KAPTEYN SERIES AND THE PURE COULOMB ORBIT

**Statement**

Let M = E − e sin E with 0 ≤ e ≤ 1, and let J_m be the Bessel function of the first kind. Then

E = M + Σ (2/m) J_m(me) sin mM, (1)

where sums over m run from 1 to ∞. For e < 1, with s = √(1 − e²),

1/(1 − e) = 1 + 2 Σ J_m(me),
Σ m² J_m(me)² = e²(4 + e²)/(16 s⁷),
Σ m J_m(me) J_m′(me) = e/(4s³). (2)

The assumption examined here is that the attraction is purely Coulombic. It makes M, the time scaled to run through 2π per radial period, equal to E − e sin E. A polarizable core adds the potential −α/(2r⁴). Let a and e now be defined by the turning points a(1 ± e) of the perturbed motion, and put κ = α/(a³s⁴). To first order in κ, for fixed m and 0 < e < 1, the coefficient of sin mM in (1) becomes

b_m = (2/m) J_m(me) − κ { (2 + s) e J_m′(me) + s Σ_j (β^j/j) [J_{m−j}(me) − J_{m+j}(me)] }, (3)

with β = e/(1 + s) and j = 1, 2, 3, …

For a Rydberg electron with principal quantum number N and angular momentum L, the classical radiative lifetime becomes

τ = (3/2) c³ N³ L² (1 − D),
D = α [35/(4L⁶) + 9/(4NL⁵) − 15/(4N²L⁴) − 5/(4N³L³)], (4)

to first order in α.

**Conventions and premises**

Atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1, so c is the inverse fine-structure constant. The electron moves nonrelativistically around a fixed core of charge +1. The core has a static dipole polarizability α and responds without delay. Angle brackets denote time averages over a radial period. The quantum numbers enter through L = l + 1/2 and through N = L + (radial action). The lifetime τ is defined as the time in which L would fall by one unit at its initial rate of loss.

**Proof of the Coulomb results**

E − M is an odd, 2π-periodic, continuous function of M with bounded variation, so its sine series converges to it. Its coefficient follows by partial integration, since E − M vanishes at M = 0 and M = π:

b_m = (2/π) ∫₀^π (E − M) sin mM dM = (2/(πm)) ∫₀^π cos(mM) dE. (5)

Inserting M = E − e sin E gives Bessel's integral, (1/π) ∫₀^π cos(mE − me sin E) dE = J_m(me), and hence (1).

For e < 1 the function E(M) is analytic, so (1) may be differentiated term by term. With u = 1 − e cos E,

dE/dM = 1/u = 1 + 2 Σ J_m(me) cos mM.

Setting M = 0 gives the series for 1/(1 − e).

Write I_k for the average of u^(−k) over E. The values needed are

I₁ = 1/s, I₂ = 1/s³, I₃ = (3 − s²)/(2s⁵), I₄ = (5 − 3s²)/(2s⁷).

Parseval's theorem for d²E/dM² = −e sin E/u³, with dM = u dE, gives

2 Σ m² J_m(me)² = (1/2π) ∫₀^{2π} e² sin²E u^(−5) dE = (I₄ − I₃)/4 = e²(4 + e²)/(8s⁷).

The middle equality is a partial integration using d(u^(−4))/dE = −4e sin E u^(−5). Parseval's theorem for 1/u gives 1 + 2 Σ J_m(me)² = I₁ = 1/s. Differentiation with respect to e then gives the last sum in (2).

**Where the assumption enters**

With energy W, the radial equation including the core term is

r²(dr/dt)² = 2Wr² + 2r − L² + α/r².

For α = 0 the right side is a quadratic in r. Putting r = au then gives dt = a^(3/2) u dE, whose integral is Kepler's equation. This is the step that supplies the phase mE − me sin E in Bessel's integral.

For α > 0, multiply the right side by r² and factor out the two turning points. Matching powers of r gives

2Wr⁴ + 2r³ − L²r² + α = (−r² + 2ar − a²s²) [(1 − κ)r²/a − 2κr − κas²],

together with

−2W = (1 − κ)/a, L² = a[s² + κ(4 − 2s²)]. (6)

Since −r² + 2ar − a²s² = a²e² sin²E, the time law is

dt = a^(3/2) u [1 − κh]^(−1/2) dE, h = 1 + 2/u + s²/u².

The largest value of h is 4/(1 − e), reached at the inner turning point. The square root is therefore real throughout the orbit when 4κ < 1 − e.

**First correction to the Kapteyn coefficients**

To first order in κ,

dt = a^(3/2) [u + (κ/2)(u + 2 + s²/u)] dE,

and the radial period is

T = 2πa^(3/2) [1 + (κ/2)(3 + s)].

The expansion s/u = 1 + 2 Σ_j β^j cos jE integrates the last term of dt. Scaling time by 2π/T gives the corrected Kepler equation

M = E − e sin E + κg(E),
g(E) = (1 + s/2) e sin E + s Σ_j (β^j/j) sin jE. (7)

The function g is odd and vanishes at E = 0 and E = π, so (5) still holds. Its expansion in κ is

b_m = (2/m) J_m(me) − (2κ/π) ∫₀^π sin(mE − me sin E) g(E) dE.

For each sine in g,

(2/π) ∫₀^π sin(mE − me sin E) sin jE dE = J_{m−j}(me) − J_{m+j}(me).

For j = 1 the right side equals 2J_m′(me). Collecting the terms gives (3).

**From the series to the lifetime**

In the Coulomb orbit the coordinates are x = a(cos E − e) and y = as sin E. By (1), the coefficient of sin mM in y is (2as/(me)) J_m(me). The same partial integration gives (2a/m) J_m′(me) as the coefficient of cos mM in x. For the dipole moment **d**, the averaged radiation law is

dL/dt = −(2/(3c³)) ⟨(d**d**/dt) × (d²**d**/dt²)⟩. (8)

At orbital frequency ω = a^(−3/2), harmonic m contributes a²ω³(4s/e) m J_m(me) J_m′(me) to the average. By (2) these contributions add up to a²ω³/s², which equals L⟨r^(−3)⟩ for the Coulomb orbit.

The core changes the average in (8) in three ways.

1. Force. The inward acceleration becomes 1/r² + 2α/r⁵. For an electron dipole alone the average is therefore L⟨r^(−3)⟩ + 2αL⟨r^(−6)⟩.

2. Induced dipole. The core moment changes the total moment from −**r** to −(**r** + δ**r**), with δ**r** = −α**r**/r³. Averages of total time derivatives vanish. Two partial integrations thus reduce the first-order change to −2⟨δ**r** × d**A**/dt⟩, where **A** = −**r**/r³. This equals −2αL⟨r^(−6)⟩ and cancels the force term.

3. Orbit. What remains is the change in ⟨r^(−3)⟩ itself. The corrected time law gives

⟨r^(−3)⟩ = a^(−3) s^(−3) [1 + κ(11/(4s²) − 9/4 − s/2)]. (9)

The radius and shape must now be expressed through N and L. At fixed actions, the first-order energy shift is the average of the perturbation over the unperturbed orbit:

−2W = N^(−2) [1 + κ(3 − s²)/(2s)].

Together with (6) this gives

a = N² [1 − κ − κ(3 − s²)/(2s)],
as² = L² [1 − κ(4 − 2s²)/s²].

Since a³s³ = a^(3/2) (as²)^(3/2), equation (9) becomes

⟨r^(−3)⟩ = N^(−3) L^(−3) [1 + κ(35/(4s²) + 9/(4s) − 15/4 − 5s/4)].

Inside the correction, s = L/N and κ = α/(N²L⁴) suffice to first order, so the added term is D. Equation (8) then gives −dL/dt = (2/(3c³)) (1 + D)/(N³L²). Its inverse is (4).

Two limits follow. For a circular orbit N = L and D = 6α/L⁶, as the force balance L² = r + 2α/r² also gives. For N → ∞ at fixed L, D tends to 35α/(4L⁶). The relative correction then no longer depends on N. For 0 < L ≤ N and α > 0, D is positive, because 35/(4s²) + 9/(4s) ≥ 11 while 15/4 + 5s/4 ≤ 5. The core therefore shortens the lifetime.

The plot below shows the scaled correction DL⁶/α from (4) against s = L/N, a form in which α drops out. With increasing s the curve first rises slightly above its N → ∞ limit of 35/4, then falls to 6 at the circular orbit. At fixed L, the relative correction is therefore largest at a finite N.

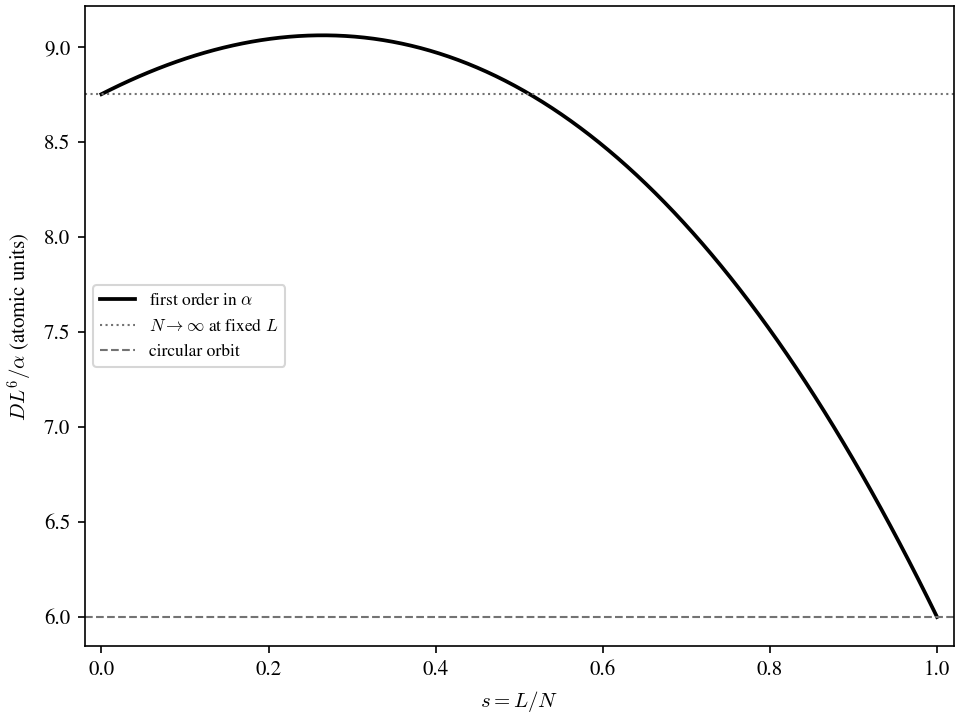

**Size for high-l sodium Rydberg states**

The model sodium atom has one outer electron and a singly charged core with an assumed polarizability α = 1 a₀³, where a₀ is the Bohr radius. The principal quantum number is N = 30. Below, e₀ = √(1 − L²/N²) is the Coulomb eccentricity, τ₀ = (3/2)c³N³L² is the lifetime without core polarization, and δτ = −Dτ₀.

| l | e₀ | τ₀ (ms) | D | δτ (ns) |
|---|---|---|---|---|
| 5 | 0.983 | 0.0763 | 3.26 × 10⁻⁴ | −24.9 |
| 10 | 0.937 | 0.278 | 6.73 × 10⁻⁶ | −1.87 |
| 20 | 0.730 | 1.06 | 1.10 × 10⁻⁷ | −0.116 |

With κ and e taken at their Coulomb values, all three states satisfy 4κ < 1 − e. From the first row to the last, D falls by a factor of 2970.

For l = 10, κ is 9.14 × 10⁻⁸. At fixed turning points, equation (3) changes the first Kapteyn coefficient b₁ by a relative amount of −9.76 × 10⁻⁸. The corresponding relative change of the lifetime at fixed N and L is −6.73 × 10⁻⁶. Both values belong to the model with the assumed polarizability, and D is proportional to that parameter.